# Time lag of GeO escape through a capping layer

## The model and its scales

A cap of thickness $L$ covers a GeO₂ layer on germanium. We take the net reaction Ge + GeO₂ → 2 GeO as the source of GeO and calculate the amount per area, $Q(t)$, that has left the top of the cap after an anneal time $t$. The coordinate $x$ runs from the base of the cap ($x=0$) to its top ($x=L$). The premises are:

1. The cap is planar, keeps its thickness, and is at the anneal temperature from $t=0$.
2. It contains no GeO at $t=0$.
3. GeO diffuses with a constant diffusivity $D$ and is neither trapped nor consumed in the cap.
4. The GeO concentration is held at $C_0$ just inside the base and at zero at the top.

Fick's laws then give the concentration $C$, the escaping flux $J$ and the escaped amount:

$$\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial x^2},\qquad J=-D\left.\frac{\partial C}{\partial x}\right|_{x=L},\qquad Q=\int_0^tJ\,dt'.$$

The five quantities $Q$, $t$, $C_0$, $D$ and $L$ involve three dimensions: amount, length and time. By the Buckingham theorem, they are related through two dimensionless groups, which we choose as

$$q=\frac{Q}{C_0L},\qquad \tau=\frac{Dt}{L^2}.$$

A single curve $q(\tau)$ therefore describes every cap that meets the premises, and the time at which $q$ reaches a fixed value is a pure number times $L^2/D$, independent of $C_0$. We also write $\xi=x/L$, $u=C/C_0$ and $j=JL/(DC_0)=dq/d\tau$.

The worked example is a model of a 20 nm SiO₂ cap at 600 °C, with assumed values $D$ = 10⁻¹⁵ cm²/s and $C_0$ = 10¹⁹ cm⁻³. The dimensional results below belong to this model and are not measured properties of SiO₂. Its scales are:

- time, $L^2/D$ = 4000 s;
- amount, $C_0L$ = 2.00 × 10¹³ cm⁻²;
- flux, $DC_0/L$ = 5.00 × 10⁹ cm⁻² s⁻¹.

## Late times: the lag

The steady profile is $u=1-\xi$, whose sine coefficients on the interval from 0 to 1 are $2/(n\pi)$. Each sine mode decays at the rate $n^2\pi^2$, so the solution that starts from an empty cap is

$$u=1-\xi-\frac{2}{\pi}\sum_{n=1}^\infty\frac{\sin n\pi\xi}{n}\,e^{-n^2\pi^2\tau}.\tag{1}$$

Its negative slope at the top is the flux:

$$j=1+2\sum_{n=1}^\infty(-1)^ne^{-n^2\pi^2\tau}.\tag{2}$$

Integrating over time and using $\sum_{n\ge1}(-1)^n/n^2=-\pi^2/12$ gives

$$q=\tau-\frac16-\frac{2}{\pi^2}\sum_{n=1}^\infty\frac{(-1)^n}{n^2}\,e^{-n^2\pi^2\tau}.\tag{3}$$

For $\pi^2\tau\gg1$ the sum dies away and leaves a straight line:

$$\boxed{Q\simeq\frac{DC_0}{L}\left(t-t_{\rm lag}\right),\qquad t_{\rm lag}=\frac{L^2}{6D}.}\tag{4}$$

In the example $t_{\rm lag}$ = 667 s. The slope $J_\infty$ and the time intercept of this line determine both parameters, through $D=L^2/(6t_{\rm lag})$ and $C_0=6J_\infty t_{\rm lag}/L$.

The series in (3) alternates with decreasing terms, so $q$ lies above the line by less than the leading correction, $(2/\pi^2)e^{-\pi^2\tau}$. The excess falls to 1 % of the line's value at $\tau$ = 0.437. That is 2.6 lag times, or 1750 s in the example.

A tangent drawn at a finite time meets the time axis at $\tau-q/j$. Keeping the first exponential in (2) and (3) gives

$$\tau-\frac{q}{j}\simeq\frac16-2\left(\tau-\frac16+\frac1{\pi^2}\right)e^{-\pi^2\tau}.$$

Such a tangent underestimates the lag and so overestimates $D$. At three lag times, the full series puts its intercept 3.8 % below $t_{\rm lag}$.

## Early times: an exponentially small leak

For small $\tau$ we use the Laplace transform in $\tau$, marked by a hat, with variable $s$ and $p=\sqrt s$. The diffusion equation becomes $\hat u''=p^2\hat u$, where primes denote $\xi$ derivatives. The boundary values select $\hat u=\sinh[p(1-\xi)]/(s\sinh p)$, and hence

$$\hat j=\frac{1}{p\sinh p}=\frac2p\sum_{m=0}^\infty e^{-(2m+1)p}.$$

Inverting term by term and integrating over time gives

$$j=\frac{2}{\sqrt{\pi\tau}}\sum_{m=0}^\infty e^{-(2m+1)^2/(4\tau)},\qquad q=4\sqrt\tau\sum_{m=0}^\infty\operatorname{ierfc}\frac{2m+1}{2\sqrt\tau},\tag{5}$$

where $\operatorname{ierfc}z=e^{-z^2}/\sqrt\pi-z\operatorname{erfc}z$. The second flux term is smaller than the first by the factor $e^{-2/\tau}$. For large $z$, integration by parts gives

$$\operatorname{ierfc}z\simeq\frac{e^{-z^2}}{2\sqrt\pi\,z^2}\left(1-\frac{3}{2z^2}\right),$$

so the term $m=0$ yields

$$q\simeq\frac{8}{\sqrt\pi}\,\tau^{3/2}e^{-1/(4\tau)}\left[1-6\tau+O(\tau^2)\right].\tag{6}$$

Escape thus begins before the lag has elapsed. At $t=t_{\rm lag}$, where the line (4) gives zero, $q$ is already 0.0390 and the flux has reached 61.7 % of its steady value.

We define the crossover of the flux as the point where its two short forms agree:

$$\frac{2}{\sqrt{\pi\tau}}\,e^{-1/(4\tau)}=1-2e^{-\pi^2\tau}.$$

The root is $\tau$ = 0.237, or 947 s in the example. Both forms fall short of the full flux there by 0.022 %.

The table compares the full escaped amount with its two asymptotes, all in cm⁻².

| $t$ (s) | $\tau$ | Full $Q$, from (5) | Leading term of (6) | Line (4) |
|---|---|---|---|---|
| 60 | 0.0150 | 8830 | 9580 | −3.03 × 10¹² |
| 300 | 0.0750 | 4.80 × 10¹⁰ | 6.61 × 10¹⁰ | −1.83 × 10¹² |
| 900 | 0.225 | 1.61 × 10¹² | 3.17 × 10¹² | 1.17 × 10¹² |
| 1800 | 0.450 | 5.71 × 10¹² | 1.56 × 10¹³ | 5.67 × 10¹² |
| 3600 | 0.900 | 1.47 × 10¹³ | 5.84 × 10¹³ | 1.47 × 10¹³ |

The line is negative for $t<t_{\rm lag}$, so it cannot describe the loss in an anneal that short; the full series (3) or (5) gives that loss.

The escaped amount stays near zero at first, is already rising when the line (4) crosses zero at $t_{\rm lag}$ = 667 s, and then approaches that line from above. The leading term of (6) lies above the full result and pulls away from it well before the lag has elapsed. The three curves show $Q$ against anneal time for the example cap, with $L$ = 20 nm, $D$ = 10⁻¹⁵ cm²/s and $C_0$ = 10¹⁹ cm⁻³.

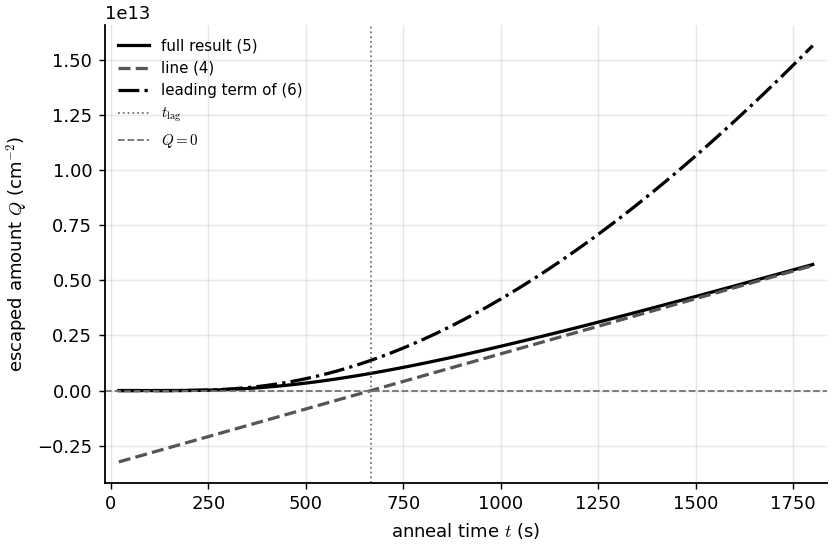

## Scaling with thickness and temperature

For a fixed anneal time, define $L_c=\sqrt{6Dt}$, the thickness whose lag equals that time. Equations (4) and (6) become

$$Q\simeq\frac{DC_0t}{L}\left(1-\frac{L^2}{L_c^2}\right)\qquad(L\ll L_c),$$

$$Q\simeq\frac{8C_0(Dt)^{3/2}}{\sqrt\pi\,L^2}\,e^{-L^2/(4Dt)}\left(1-\frac{L_c^2}{L^2}\right)\qquad(L\gg L_c).$$

Both corrections reach unity at $L_c$, which marks the crossover. A thin cap reduces the loss as $1/L$, whereas a thick cap reduces it by a Gaussian factor in $L$.

For a 300 s anneal the model gives $L_c$ = 13.4 nm, which is below the cap thickness. By (5), halving the cap multiplies the loss by 30, and doubling the cap divides it by 7.1 × 10⁴.

For the temperature dependence we take $D\propto e^{-E/(k_BT)}$, with Boltzmann's constant $k_B$ and an assumed activation energy $E$ = 2 eV. Let $T_0$ be the absolute temperature of the example and $\delta=(T-T_0)/T_0$. Then

$$\ln\frac{t_{\rm lag}(T)}{t_{\rm lag}(T_0)}=-\frac{E}{k_BT_0}\,\frac{\delta}{1+\delta}\simeq-\frac{E}{k_BT_0}\left(\delta-\delta^2\right).$$

Here $E/(k_BT_0)$ = 26.6, so the lag initially shortens by 3.0 % per kelvin. The lag equals the anneal time at the temperature $T_c$ given by

$$\frac1{T_c}=\frac1{T_0}+\frac{k_B}{E}\ln\frac{t}{t_{\rm lag}(T_0)}.$$

For the 300 s anneal this crossover lies at 627 °C, whatever the temperature dependence of $C_0$.

## Finite transfer rates at the two faces

We now replace premise 4 by linear transfer laws. The flux entering the base is $k[C_0-C(0,t)]$ and the flux leaving the top is $hC(L,t)$, where $k$ and $h$ are velocities. They add two groups, each the ratio of a face resistance to the diffusion resistance $L/D$:

$$\alpha=\frac{D}{kL},\qquad\beta=\frac{D}{hL}.$$

The top condition, $\hat u=-\beta\hat u'$, is met by

$$\hat u=\hat j\left\{\frac{\sinh[p(1-\xi)]}{p}+\beta\cosh[p(1-\xi)]\right\}.$$

The base condition, $\hat u-\alpha\hat u'=1/s$, then gives $\hat j=1/[sG(s)]$ with

$$G=\frac{\sinh p}{p}+(\alpha+\beta)\cosh p+\alpha\beta\,p\sinh p.$$

The zeros of $G$ belong to the decaying modes and lie on the negative real $s$ axis, by Sturm–Liouville theory. The late-time behavior therefore comes from the double pole of $\hat q=1/(s^2G)$ at $s=0$:

$$q\simeq\frac{\tau-\tau_{\rm lag}}{G(0)},\qquad\tau_{\rm lag}=\left.\frac{d\ln G}{ds}\right|_{s=0}.\tag{7}$$

Expanding $G$ to first order in $s=p^2$ gives

$$J_\infty=\frac{C_0}{1/k+L/D+1/h},\qquad\tau_{\rm lag}=\frac{\frac16+\frac12(\alpha+\beta)+\alpha\beta}{1+\alpha+\beta}.\tag{8}$$

Both results are symmetric in $k$ and $h$, so the escape line cannot tell a slow base from a slow top. Equation (8) has three limits.

**Both faces fast** ($\alpha,\beta\ll1$). To first order,

$$t_{\rm lag}\simeq\frac{L^2}{6D}+\frac L3\left(\frac1k+\frac1h\right).$$

To this order, flux and lag are those of an ideal cap of thickness $L+D/k+D/h$.

**One face slow** ($\alpha=0$, $\beta\gg1$). Here $\tau_{\rm lag}=(1+3\beta)/[6(1+\beta)]\simeq1/2-1/(3\beta)$. A single slow face can make the flux arbitrarily small, but it at most triples the lag. The crossover is at $\beta=1$, where the flux is halved and the lag doubled.

**Both faces slow** ($\alpha,\beta\gg1$). Expanding in $L$ at fixed $k$ and $h$ gives

$$t_{\rm lag}\simeq\frac{L}{k+h}+\frac{L^2}{D}\left[\frac12-\frac{kh}{(k+h)^2}\right].$$

The leading term is linear in $L$ and independent of $D$. It equals the ideal lag at $L=6D/(k+h)$, while the flux passes from face control to diffusion control at $L=D/k+D/h$.

With assumed velocities $k$ = 10⁻⁸ cm/s and $h$ = 5 × 10⁻⁹ cm/s, these two thicknesses are 4.0 nm and 3.0 nm. The example cap has $\alpha$ = 0.050 and $\beta$ = 0.10. Its steady flux is 87.0 % of the ideal value, and its lag rises to 858 s, against 867 s from the first-order formula.

## Consumption of GeO inside the cap

We restore premise 4 and relax premise 3 by adding a loss term $-rC$ to the diffusion equation, with a constant rate $r$. The new group is $\phi=L\sqrt{r/D}$. The transformed equation keeps its form with $p=\sqrt{s+\phi^2}$, so $G=\sinh p/p$ with this new $p$. Equation (7) gives

$$J_\infty=\frac{DC_0}{L}\,\frac{\phi}{\sinh\phi},\qquad\tau_{\rm lag}=\frac{1}{2\phi}\left(\coth\phi-\frac1\phi\right).\tag{9}$$

For **weak loss** ($\phi\ll1$), the flux is reduced by the factor $1-\phi^2/6$, and $\tau_{\rm lag}\simeq1/6-\phi^2/90$.

For **strong loss** ($\phi\gg1$), the flux factor tends to $2\phi e^{-\phi}$. Setting $\coth\phi\simeq1$ drops terms of relative order $e^{-2\phi}$ and leaves

$$t_{\rm lag}\simeq\frac{L}{2\sqrt{rD}}-\frac1{2r}.$$

The leading asymptotes, $1/6$ and $1/(2\phi)$, meet at $\phi=3$. Loss thus makes the lag linear in $L$ for thick caps, whereas two slow faces make it linear for thin caps.

An assumed rate $r$ = 0.001 s⁻¹ gives $\phi$ = 2.0 and a crossover thickness $3\sqrt{D/r}$ = 30 nm. The steady flux drops to 55.1 % of the ideal value, and the lag shortens to 537 s.

## A finite supply of GeO₂

We return to premises 1 to 4 and suppose that the source holds $C_0$ until its oxide is used up, with all its GeO entering the cap. A layer of thickness $d$ with $n_{\rm ox}$ formula units per volume supplies $2n_{\rm ox}d$ molecules per area, which defines the group

$$\Lambda=\frac{2n_{\rm ox}d}{C_0L}.$$

Integrating the flux of (1) at the base gives the scaled amount that has entered:

$$q_{\rm in}=\tau+\frac13-\frac2{\pi^2}\sum_{n=1}^\infty\frac{e^{-n^2\pi^2\tau}}{n^2}.\tag{10}$$

At late times $q_{\rm in}-q\to1/2$, the content of the steady linear profile. At early times, expanding the transformed base flux $\coth p/p$ in powers of $e^{-2p}$, with $p=\sqrt s$ again, gives $q_{\rm in}\simeq2\sqrt{\tau/\pi}\,(1+\tau e^{-1/\tau})$.

The source is exhausted at the time $\tau_e$ where $q_{\rm in}=\Lambda$. One iteration in each limit gives

$$\tau_e\simeq\Lambda-\frac13+\frac2{\pi^2}e^{-\pi^2(\Lambda-1/3)}\qquad(\Lambda\gg1),$$

$$\tau_e\simeq\tau_0\left(1-2\tau_0e^{-1/\tau_0}\right),\quad\tau_0=\frac{\pi\Lambda^2}{4}\qquad(\Lambda\ll1).$$

The crossover, $\tau_e=1/6$, lies at $\Lambda$ = 0.461. A smaller supply runs out before one lag time has passed, and the line (4) is never reached.

With assumed values $d$ = 5 nm and $n_{\rm ox}$ = 2 × 10²² cm⁻³, the example has $\Lambda$ = 1000. Under premises 1 to 4, the line (4) then describes the model's GeO loss to within 1 % from 1750 s until the source is exhausted at 4.00 × 10⁶ s.